\section*{Reciprocity of the S matrix and detailed balance}

\subsection*{Premises and conventions}

The time-reversal operator $T$ is antiunitary: it replaces each coefficient of a superposition by its complex conjugate, and it obeys
\begin{equation}\label{anti}
\langle\phi|\psi\rangle=\langle T\psi|T\phi\rangle .
\end{equation}
It leaves positions unchanged and reverses momenta and angular momenta, $T\mathbf J T^{-1}=-\mathbf J$. On a spinless wave function of position it acts as complex conjugation. The Hamiltonian $H$ is Hermitian, independent of time and invariant under time reversal, $THT^{-1}=H$. No magnetic field is applied.

Angular momenta are measured in units of $\hbar$. Multiplets, spherical harmonics and Clebsch--Gordan coefficients follow the Condon--Shortley convention. With $J_\pm=J_x\pm iJ_y$,
\begin{equation}\label{ladder}
J_\pm|jm\rangle=\sqrt{j(j+1)-m(m\pm1)}\;|j,m\pm1\rangle,\qquad Y_{lm}^*=(-1)^mY_{l,-m}.
\end{equation}

In the collision problems a nonrelativistic electron of mass $m_{\mathrm e}$ and spin projection $\mu$ meets a neutral atom whose nucleus is fixed at the origin. The interaction is rotationally invariant and of short range, so the electron moves freely long before and long after the collision. An atomic level $a$ has energy $E_a$ and consists of a single multiplet with angular momentum $j_a$ and projection $m_a$. At total energy $E$, the electron's kinetic energy, its momentum and the number of internal states of electron and atom together are
\begin{equation}\label{kin}
\varepsilon_a=E-E_a=\frac{p_a^2}{2m_{\mathrm e}},\qquad p_a=\hbar k_a=m_{\mathrm e}v_a,\qquad g_a=2(2j_a+1).
\end{equation}
A level is open if $\varepsilon_a>0$.

\subsection*{Problem 1. Time reversal of one multiplet}

Suppose that $T$ maps a multiplet $|jm\rangle$ into itself. Show that its overall phase can be chosen so that
\begin{equation}\label{phase}
T|jm\rangle=(-1)^{j-m}|j,-m\rangle ,
\end{equation}
and find $T^2$.

\paragraph{Solution.}
Since $T$ reverses $J_z$ and preserves the norm, $T|jm\rangle=c_m|j,-m\rangle$ with $|c_m|=1$. Since $T$ also conjugates the factor $i$ in $J_\pm$, we have $TJ_+=-J_-T$. Apply both sides to $|jm\rangle$ with $m<j$. By \eqref{ladder}, raising $m$ and lowering $-m$ produce the same square root, which cancels and leaves $c_{m+1}=-c_m$. Hence $c_m=\eta(-1)^{j-m}$ with one phase factor $\eta$ for the whole multiplet.

Now multiply every state of the multiplet by $e^{i\chi}$. The operator $T$ turns this factor into $e^{-i\chi}$, so $\eta$ becomes $\eta e^{-2i\chi}$. The choice $e^{2i\chi}=\eta$ gives \eqref{phase}. Applying that equation twice yields the factor $(-1)^{j-m}(-1)^{j+m}$, so
\begin{equation}\label{square}
T^2=(-1)^{2j}.
\end{equation}
A different $\eta$ would contribute $\eta^*\eta=1$. The sign of $T^2$ is therefore independent of the phase choice, and a single electron has $T^2=-1$.

\subsection*{Problem 2. A coupled basis with the same phase rule}

Show that the orbital functions $i^lY_{lm}$ obey \eqref{phase}, and that coupling two multiplets which obey it gives multiplets which obey it. Construct such a basis for the electron and the atom.

\paragraph{Solution.}
Complex conjugation and \eqref{ladder} give
\begin{equation}\label{orb}
(i^lY_{lm})^*=(-1)^l(-1)^m\,i^lY_{l,-m}=(-1)^{l-m}\,i^lY_{l,-m},
\end{equation}
where the last step uses that $m$ is an integer. For the coupling, write
\begin{equation}
|JM\rangle=\sum_{m_1,m_2}\langle j_1m_1\,j_2m_2|JM\rangle\,|j_1m_1\rangle|j_2m_2\rangle .
\end{equation}
The Clebsch--Gordan coefficients are real and have the symmetry
\begin{equation}
\langle j_1m_1\,j_2m_2|JM\rangle=(-1)^{J-j_1-j_2}\langle j_1,-m_1\;j_2,-m_2|J,-M\rangle .
\end{equation}
Acting with $T$ reverses both projections and supplies the factor $(-1)^{j_1+j_2-M}$, because $m_1+m_2=M$. Its product with the sign in the symmetry relation is $(-1)^{J-M}$, as required.

Each atomic level is mapped into itself by $T$, since $T$ preserves its energy and the level is a single multiplet. Give the level and the electron spin the phases of Problem 1, and couple them to a channel spin $s$. Describe the free motion by $\mathrm j_l(kr)\,i^lY_{lm}$, where the spherical Bessel function $\mathrm j_l$ is real, and couple $l$ with $s$ to the total angular momentum $J$. A channel is the set of labels $\alpha=(a,l,s)$. Using the coupling result twice gives
\begin{equation}\label{chan}
T|\alpha JM\rangle=(-1)^{J-M}|\alpha J,-M\rangle .
\end{equation}

\subsection*{Problem 3. Reciprocity}

Let $|A\rangle$ be a free state. Let $|A,\mathrm{in}\rangle$ and $|A,\mathrm{out}\rangle$ be the states at $t=0$ of the interacting motions that coincide with the free motion of $|A\rangle$ in the distant past and in the distant future, respectively. Assume that the in states and the out states span the same space, so that the matrix
\begin{equation}
\langle B|S|A\rangle=\langle B,\mathrm{out}|A,\mathrm{in}\rangle
\end{equation}
is unitary. Find the condition that time-reversal invariance places on $S$.

\paragraph{Solution.}
If $\psi(t)$ solves $i\hbar\,\partial_t\psi=H\psi$, so does $T\psi(-t)$: conjugating $i$ and reversing $t$ each change the sign of the left side, and $T$ commutes with $H$. The same holds for the free motion. A solution that approaches the free motion of $|A\rangle$ in the past is thus turned into one that approaches the free motion of $|TA\rangle$ in the future, and conversely:
\begin{equation}
T|A,\mathrm{in}\rangle=|TA,\mathrm{out}\rangle,\qquad T|B,\mathrm{out}\rangle=|TB,\mathrm{in}\rangle .
\end{equation}
Equation \eqref{anti} then gives $\langle B,\mathrm{out}|A,\mathrm{in}\rangle=\langle TA,\mathrm{out}|TB,\mathrm{in}\rangle$, which is the reciprocity theorem
\begin{equation}\label{recip}
\boxed{\langle B|S|A\rangle=\langle TA|S|TB\rangle .}
\end{equation}
The reciprocal process exchanges the initial and final states and also reverses every momentum and every spin. The proof uses neither rotational invariance nor an expansion in the strength of the interaction.

Both $S$ and $T$ preserve the energy. From here on, free states are normalised to a delta function of energy and the factor $\delta(E-E')$ is removed from $S$. What remains is a unitary matrix between the open channels at one total energy $E$.

\subsection*{Problem 4. Symmetry of the S matrix}

Show that $S$ is symmetric in the basis \eqref{chan}. Which part of this statement survives a change of the channel phases? Could unitarity have given it without time reversal?

\paragraph{Solution.}
Rotational invariance makes $S$ a scalar operator. By the Wigner--Eckart theorem it is diagonal in $J$ and $M$ and independent of $M$:
\begin{equation}\label{block}
\langle\beta J'M'|S|\alpha JM\rangle=\delta_{JJ'}\,\delta_{MM'}\,S^J_{\beta\alpha}.
\end{equation}
Insert \eqref{chan} into \eqref{recip}. The bra and the ket each supply a factor $(-1)^{J-M}$, so
\begin{equation}\label{symm}
S^J_{\beta\alpha}=(-1)^{2(J-M)}\langle\alpha J,-M|S|\beta J,-M\rangle=S^J_{\alpha\beta}.
\end{equation}
The sign is positive because $J-M$ is an integer, for integer and half-integer $J$ alike.

Multiplying each channel state by a phase factor $e^{i\chi_\alpha}$ multiplies $S^J_{\beta\alpha}$ by $e^{i(\chi_\alpha-\chi_\beta)}$ and $S^J_{\alpha\beta}$ by the inverse factor. The symmetry of the amplitudes therefore depends on the phase convention, while the equality of probabilities $|S^J_{\beta\alpha}|^2=|S^J_{\alpha\beta}|^2$ does not.

Unitarity is not sufficient. The matrix
\begin{equation}
\begin{pmatrix}0&0&1\\1&0&0\\0&1&0\end{pmatrix}
\end{equation}
is unitary, yet it sends channel 1 into channel 2 with probability one and channel 2 into channel 1 with probability zero. Equation \eqref{symm} excludes it as a block $S^J$.

\subsection*{Problem 5. Cross sections and detailed balance}

For two different open levels $a$ and $b$, (a) relate the differential cross sections of reciprocal processes with all projections specified, and (b) relate the integral cross sections for unpolarised electrons and atoms.

\paragraph{Solution.}
(a) A plane wave of unit amplitude carries the current density $v$ and has the expansion
\begin{equation}\label{plane}
e^{i\mathbf k\cdot\mathbf r}=4\pi\sum_{l,m}Y_{lm}^*(\hat{\mathbf k})\,\mathrm j_l(kr)\,i^lY_{lm}(\hat{\mathbf r}).
\end{equation}
At large distance,
\begin{equation}
\mathrm j_l(kr)\simeq\frac{e^{i(kr-l\pi/2)}-e^{-i(kr-l\pi/2)}}{2ikr}.
\end{equation}
A spherical wave $C\,i^lY_{lm}\,e^{\pm i(kr-l\pi/2)}/r$ carries $v|C|^2$ electrons per unit time. Call $\sqrt v\,C$ its flux amplitude. The matrix $S$ maps incoming onto outgoing flux amplitudes, with their relative sign fixed so that $S=1$ for free motion. Apart from a common phase, the plane wave in level $a$ feeds the partial wave $(l,m)$ with the flux amplitude $2\pi\sqrt{v_a}\,Y_{lm}^*(\hat{\mathbf k}_a)/k_a$.

Level $b$ contains no incident wave, so its whole outgoing wave is scattered. Because $i^le^{-il\pi/2}=1$, its partial waves add in the direction $\hat{\mathbf k}_b$ with the weights $Y_{lm}(\hat{\mathbf k}_b)$. Define $|\hat{\mathbf k}\rangle=\sum_{l,m}Y_{lm}^*(\hat{\mathbf k})|lm\rangle$, and let $\nu_a=(m_a,\mu_a)$ collect the projections of atom and electron. Dividing the outgoing flux per solid angle by $v_a$ gives
\begin{equation}\label{diff}
\frac{d\sigma}{d\Omega}(a\nu_a\hat{\mathbf k}_a\to b\nu_b\hat{\mathbf k}_b)=\frac{4\pi^2}{k_a^2}\,\bigl|\langle b\nu_b\hat{\mathbf k}_b|S|a\nu_a\hat{\mathbf k}_a\rangle\bigr|^2 .
\end{equation}
By \eqref{plane}, $|\hat{\mathbf k}\rangle$ is a plane wave, which $T$ turns into $|-\hat{\mathbf k}\rangle$. The signs from \eqref{phase} drop out of the squared modulus. Reciprocity therefore gives
\begin{equation}\label{micro}
\begin{split}
&p_a^2\,\frac{d\sigma}{d\Omega}(a\nu_a\hat{\mathbf k}_a\to b\nu_b\hat{\mathbf k}_b)\\
&\qquad=p_b^2\,\frac{d\sigma}{d\Omega}(b,-\nu_b,-\hat{\mathbf k}_b\to a,-\nu_a,-\hat{\mathbf k}_a).
\end{split}
\end{equation}

(b) The unpolarised cross section is summed over $\nu_b$, integrated over $\hat{\mathbf k}_b$ and averaged over the $g_a$ values of $\nu_a$. By rotational invariance it is independent of $\hat{\mathbf k}_a$, so we may also average over that direction, which brings in a factor $1/4\pi$. The result is $\pi/(k_a^2g_a)$ times the sum of the squared moduli of all elements of $S$ from level $a$ to level $b$. That sum is the same in any orthonormal bases of the two levels. In the coupled basis each $J$ occurs with $2J+1$ values of $M$, so
\begin{equation}\label{sigma}
\sigma(a\to b)=\frac{\pi}{k_a^2g_a}\sum_J(2J+1)\sum_{\alpha\in a}\sum_{\beta\in b}|S^J_{\beta\alpha}|^2 .
\end{equation}
By \eqref{symm}, the sum is unchanged when $a$ and $b$ are exchanged. This proves detailed balance:
\begin{equation}\label{balance}
\boxed{p_a^2\,g_a\,\sigma(a\to b)=p_b^2\,g_b\,\sigma(b\to a).}
\end{equation}
The two sides belong to the same total energy $E$, and thus to different electron energies if $E_a\ne E_b$. The reversed projections of \eqref{micro} no longer appear, because the sums run over both signs.

\subsection*{Problem 6. Reflection when $T^2=-1$}

A model of a conducting edge in a two-dimensional semiconductor channel consists of a coherent, elastic scattering region between two ideal leads. The electrons do not interact with each other. Disorder and spin--orbit coupling are allowed, provided that $H$ commutes with $T$. The left lead is assumed to carry $N$ incoming modes $|n\rangle$ of unit flux at the Fermi energy, with spin included in the count. Take their time reverses $|Tn\rangle$ as its outgoing modes.

(a) Show that for odd $N$ some superposition of the incoming modes is transmitted with probability one. (b) Find the conductance for $N=3$.

\paragraph{Solution.}
(a) The reflection matrix is $r_{mn}=\langle Tm|S|n\rangle$, where $m$ and $n$ now number the modes. Use \eqref{recip} with $|A\rangle=|n\rangle$ and $|B\rangle=|Tm\rangle$, and then $T^2=-1$:
\begin{equation}\label{skew}
r_{mn}=\langle Tn|S|T^2m\rangle=-r_{nm}.
\end{equation}
The matrix is antisymmetric. Its diagonal vanishes, so no mode is reflected into its own time reverse. Transposition leaves a determinant unchanged, so
\begin{equation}
\det r=\det(-r)=(-1)^N\det r .
\end{equation}
For odd $N$ the determinant is zero, and there is a normalised vector $w$ of incoming amplitudes with $rw=0$. Let $t$ be the transmission matrix into the right lead. Unitarity requires $r^\dagger r+t^\dagger t=1$, hence $t^\dagger t\,w=w$. At least one transmission eigenvalue equals one. The Landauer formula for linear response at zero temperature, with elementary charge $e$ and Planck constant $h$, then gives
\begin{equation}\label{land}
G=\frac{e^2}{h}\operatorname{tr}(t^\dagger t)\ge\frac{e^2}{h}\qquad(N\text{ odd}).
\end{equation}
For $N=2$ there is no such bound: $r_{12}=-r_{21}=1$ satisfies \eqref{skew} and reflects everything.

Equations \eqref{symm} and \eqref{skew} are consistent, since they label the outgoing states differently. With time-reversed outgoing states, \eqref{block} becomes $(-1)^{J-M'}\delta_{M,-M'}S^J_{\beta\alpha}$. Exchanging $(\alpha,M)$ with $(\beta,M')$ multiplies this by $(-1)^{2J}$, which is $-1$ for half-integer $J$.

(b) An antisymmetric matrix of order three is fixed by a complex vector $u$:
\begin{equation}
r=\begin{pmatrix}0&u_3&-u_2\\-u_3&0&u_1\\u_2&-u_1&0\end{pmatrix},\qquad r^\dagger r=|u|^2\,1-uu^\dagger .
\end{equation}
The vector $u$ is not reflected, and the two directions orthogonal to it are reflected with probability $|u|^2\le1$. The transmission eigenvalues are $1$, $1-|u|^2$ and $1-|u|^2$, so
\begin{equation}
G=\frac{e^2}{h}\,(3-2|u|^2).
\end{equation}
For an assumed $|u|^2=0.8$ the model has $G=5.42 \times 10^{-5}$ S. At the strongest reflection, $|u|^2=1$, it keeps the conductance $e^2/h=3.87 \times 10^{-5}$ S.

\subsection*{Problem 7. Rate coefficients in a plasma}

Return to the atom, and let level $b$ lie an energy $\Delta>0$ above level $a$. The process $a\to b$ is electron impact excitation. The process $b\to a$ is superelastic scattering, in which the electron gains the energy $\Delta$. Electrons and atoms are unpolarised, and the electrons have density $n_{\mathrm e}$ and a Maxwell distribution with temperature $\theta$ in energy units.

(a) Relate the two rate coefficients $q=\langle v\sigma\rangle$. (b) Find the steady ratio of the level populations if these two processes and spontaneous emission from $b$ to $a$, at rate $\Gamma$, make up all the transitions. The emitted photons escape.

\paragraph{Solution.}
(a) Averaging $v\sigma$ over the Maxwell distribution gives
\begin{equation}\label{rate}
q=\sqrt{\frac{8}{\pi m_{\mathrm e}\theta^3}}\int_0^\infty\varepsilon\,\sigma(\varepsilon)\,e^{-\varepsilon/\theta}\,d\varepsilon .
\end{equation}
Equal total energy means $\varepsilon_a=\varepsilon_b+\Delta$. With $p^2=2m_{\mathrm e}\varepsilon$, equation \eqref{balance} becomes
\begin{equation}\label{klein}
g_a\,(\varepsilon_b+\Delta)\,\sigma_{a\to b}(\varepsilon_b+\Delta)=g_b\,\varepsilon_b\,\sigma_{b\to a}(\varepsilon_b),
\end{equation}
where each argument is the energy of the incident electron. The excitation cross section vanishes below $\Delta$. Substitute $\varepsilon=\varepsilon_b+\Delta$ in its rate integral and use \eqref{klein}. The exponential releases a factor $e^{-\Delta/\theta}$, and the remaining integral is that of the superelastic process:
\begin{equation}\label{rates}
q_{a\to b}=\frac{g_b}{g_a}\,e^{-\Delta/\theta}\,q_{b\to a}.
\end{equation}
This holds for any energy dependence of the cross sections that obeys \eqref{klein}. No thermal distribution of the atoms has been assumed.

(b) Let $n_a$ and $n_b$ be the densities of atoms in the two levels. In the steady state, $n_an_{\mathrm e}q_{a\to b}=n_b(n_{\mathrm e}q_{b\to a}+\Gamma)$. With \eqref{rates},
\begin{equation}\label{pop}
\frac{n_b}{n_a}=\frac{g_b}{g_a}\,\frac{e^{-\Delta/\theta}}{1+n_{\mathrm c}/n_{\mathrm e}},\qquad n_{\mathrm c}=\frac{\Gamma}{q_{b\to a}} .
\end{equation}
At the critical density $n_{\mathrm c}$, collisions and emission empty the upper level equally fast. As $n_{\mathrm e}/n_{\mathrm c}\to\infty$, the ratio tends to the Boltzmann value at the electron temperature.

\subsection*{Problem 8. Excitation and superelastic scattering on sodium}

Model a sodium atom by two levels with the following assumed properties. The ground level $a$, labelled $3s$, has even parity and $j_a=1/2$. The excited level $b$, labelled $3p$, has odd parity and $j_b=3/2$, and it lies $\Delta=2.1$ eV higher. Parity is conserved. All numbers below are results of this model.

(a) Find the ratio of the two unpolarised cross sections. (b) Find the channels of level $a$ that can couple to an electron with $l=0$ in level $b$. (c) Assume that in each allowed $J$ the channel of level $a$ with $l=1$, $s=1$ couples to the $l=0$ channel of level $b$ through the block
\begin{equation}\label{model}
S^J=\frac{1}{1+\kappa^2}\begin{pmatrix}1-\kappa^2&2i\kappa\\2i\kappa&1-\kappa^2\end{pmatrix},\qquad\kappa=\sqrt{\rho k_b},
\end{equation}
with an assumed length $\rho=0.1$ nm, and that all other channels pass unscattered. Compute both cross sections. (d) What does superelastic scattering from atoms prepared in one sublevel reveal about excitation?

\paragraph{Solution.}
(a) The weights are $g_a=4$ and $g_b=8$, so \eqref{klein} gives
\begin{equation}\label{ratio}
\frac{\sigma(b\to a)}{\sigma(a\to b)}=\frac{\varepsilon_b+\Delta}{2\varepsilon_b}.
\end{equation}
The superelastic cross section is the larger one for $\varepsilon_b<\Delta$ and the smaller one for $\varepsilon_b>\Delta$. This ratio is independent of the choice \eqref{model}.

(b) In level $b$ the channel spin is 1 or 2. With $l=0$, the total angular momentum is $J=1$ or $J=2$, and the total parity is odd. Level $a$ is even, so its electron must have odd $l$, and its channel spin is 0 or 1. The triangle rule leaves $(l,s)=(1,0)$ and $(1,1)$ for $J=1$, and $(l,s)=(1,1)$ and $(3,1)$ for $J=2$. The coupling assumed in (c) is thus allowed for both values of $J$.

(c) The block \eqref{model} is symmetric, as \eqref{symm} demands. Its columns are orthogonal, and they are normalised because $(1-\kappa^2)^2+4\kappa^2=(1+\kappa^2)^2$, so it is unitary. The transition probability in either direction is
\begin{equation}\label{prob}
P=\frac{4\rho k_b}{(1+\rho k_b)^2}.
\end{equation}
The two values of $J$ contribute the weight $3+5=8$ to \eqref{sigma}. Dividing by $g_a$ and by $g_b$ respectively gives
\begin{equation}\label{both}
\sigma(a\to b)=\frac{2\pi P}{k_a^2},\qquad\sigma(b\to a)=\frac{\pi P}{k_b^2}.
\end{equation}
Each row of the table belongs to one total energy. An electron incident with $\varepsilon_a$ excites the atom and leaves with $\varepsilon_b$; in the superelastic collision it arrives with $\varepsilon_b$ and leaves with $\varepsilon_a$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\varepsilon_b$ (eV) & $\varepsilon_a$ (eV) & $P$ & $\sigma(a\to b)$ (nm$^2$) & $\sigma(b\to a)$ (nm$^2$)\\
\hline
$0.1$ & $2.2$ & $0.480$ & $0.0522$ & $0.574$\\
$1.0$ & $3.1$ & $0.896$ & $0.0692$ & $0.107$\\
$5.0$ & $7.1$ & $0.995$ & $0.0336$ & $0.0238$\\
\hline
\end{tabular}
\end{center}

As $k_b\to0$, the ratio $P/k_b$ tends to $4\rho$. The excitation cross section therefore rises from threshold as $\sqrt{\varepsilon_a-\Delta}$, while the superelastic cross section diverges as $1/k_b$. The superelastic rate per unit electron density stays finite:
\begin{equation}
\lim_{k_b\to0}v_b\,\sigma(b\to a)=\frac{4\pi\hbar\rho}{m_{\mathrm e}}=1.45 \times 10^{-7}\ \mathrm{cm^3/s}.
\end{equation}

The two cross sections move apart towards threshold, as $\varepsilon_b^{1/2}$ and $\varepsilon_b^{-1/2}$, and they cross at $\varepsilon_b=\Delta$, where the factors $p^2$ and $g$ in detailed balance compensate. The curves show \eqref{both} for $\rho=0.1$ nm and $\Delta=2.1$ eV at equal total energy, so the exciting electron arrives with $\varepsilon_a=\varepsilon_b+\Delta$. At high energy the two momenta become nearly equal, and $\sigma(a\to b)/\sigma(b\to a)$ approaches the ratio of the weights, $g_b/g_a=2$.

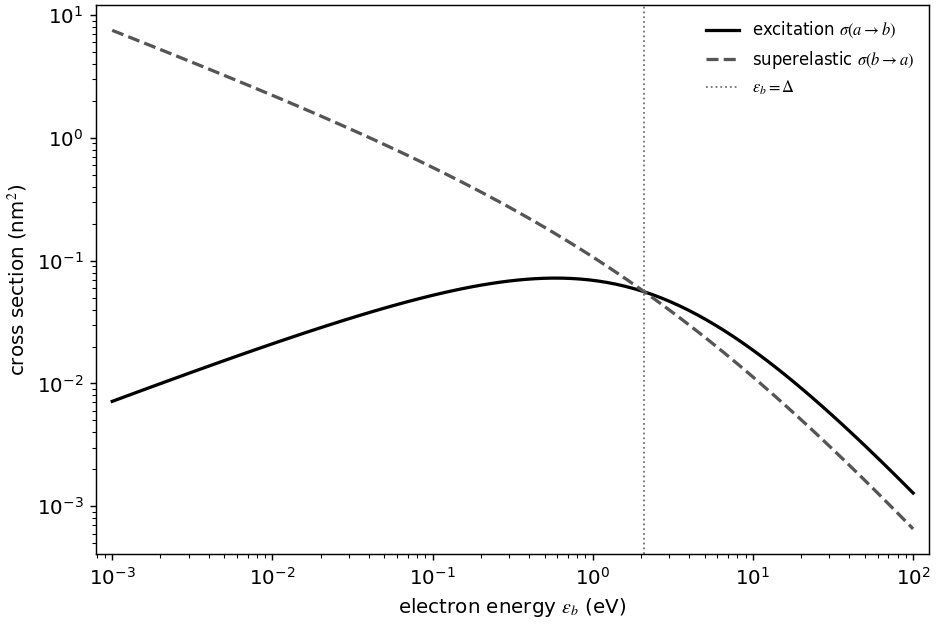

(d) Let $d\sigma_{\mathrm{exc}}(m_b)$ describe excitation of unpolarised atoms into the sublevel $m_b$, and let $d\sigma_{\mathrm{sup}}(m_b)$ describe superelastic scattering from that sublevel. In both, the incident electrons are unpolarised and the other final projections are summed. Sum \eqref{micro} over $m_a$, $\mu_a$ and $\mu_b$. The first cross section averages over four initial states and the second over two, so
\begin{equation}
4\varepsilon_a\,\frac{d\sigma_{\mathrm{exc}}}{d\Omega}(m_b;\hat{\mathbf k}_a\to\hat{\mathbf k}_b)=2\varepsilon_b\,\frac{d\sigma_{\mathrm{sup}}}{d\Omega}(-m_b;-\hat{\mathbf k}_b\to-\hat{\mathbf k}_a).
\end{equation}
Superelastic scattering from atoms prepared with $m_b=3/2$ thus determines excitation into $m_b=-3/2$ along the reversed electron path, with the same quantisation axis.

\subsection*{Problem 9. Sodium as a trace impurity in a process plasma}

The model atoms of Problem 8 are present in a process plasma with $\theta=2$ eV and $n_{\mathrm e}=1.0 \times 10^{11}\ \mathrm{cm^{-3}}$. Adopt the premises of Problem 7, use \eqref{model} at all energies above threshold, and assume an emission rate $\Gamma=6.0 \times 10^{7}\ \mathrm{s^{-1}}$. Find both rate coefficients, the population ratio, the photon yield and the share of the excitation energy that superelastic collisions return to the electrons.

\paragraph{Solution.}
Insert the superelastic cross section \eqref{both} into \eqref{rate}. With $y=\varepsilon_b/\theta$, $k_\theta=\sqrt{2m_{\mathrm e}\theta}/\hbar$ and $\xi=\rho k_\theta$,
\begin{equation}
q_{b\to a}=\sqrt{\frac{8\theta}{\pi m_{\mathrm e}}}\;\frac{\pi}{k_\theta^2}\int_0^\infty\frac{4\xi\sqrt y}{(1+\xi\sqrt y)^2}\,e^{-y}\,dy .
\end{equation}
Here $\xi=0.725$, and numerical integration gives $0.865$ for the integral. The superelastic rate coefficient is $q_{b\to a}=4.90 \times 10^{-8}\ \mathrm{cm^3/s}$.

Detailed balance supplies the excitation coefficient without a second integration. The factor in \eqref{rates} is $2e^{-\Delta/\theta}=0.700$, so $q_{a\to b}=3.43 \times 10^{-8}\ \mathrm{cm^3/s}$.

The critical density is $n_{\mathrm c}=1.22 \times 10^{15}\ \mathrm{cm^{-3}}$, more than a thousand times the electron density. Equation \eqref{pop} gives $n_b/n_a=5.71 \times 10^{-5}$, compared with the Boltzmann value $0.700$. The number of photons emitted per unit time and per ground-state atom is
\begin{equation}
\Gamma\,\frac{n_b}{n_a}=\frac{n_{\mathrm e}\,q_{a\to b}}{1+n_{\mathrm e}/n_{\mathrm c}}=3430\ \mathrm{s^{-1}}.
\end{equation}
Dividing the photon emission rate per unit volume by this number gives the density of ground-state sodium in the model plasma.

Each excitation takes the energy $\Delta$ from the electrons, and each superelastic collision gives it back. The share returned is therefore the ratio of the two collision rates,
\begin{equation}
\frac{n_b\,q_{b\to a}}{n_a\,q_{a\to b}}=\frac{n_{\mathrm e}}{n_{\mathrm e}+n_{\mathrm c}}=8.16 \times 10^{-5},
\end{equation}
and the rest leaves the plasma as light.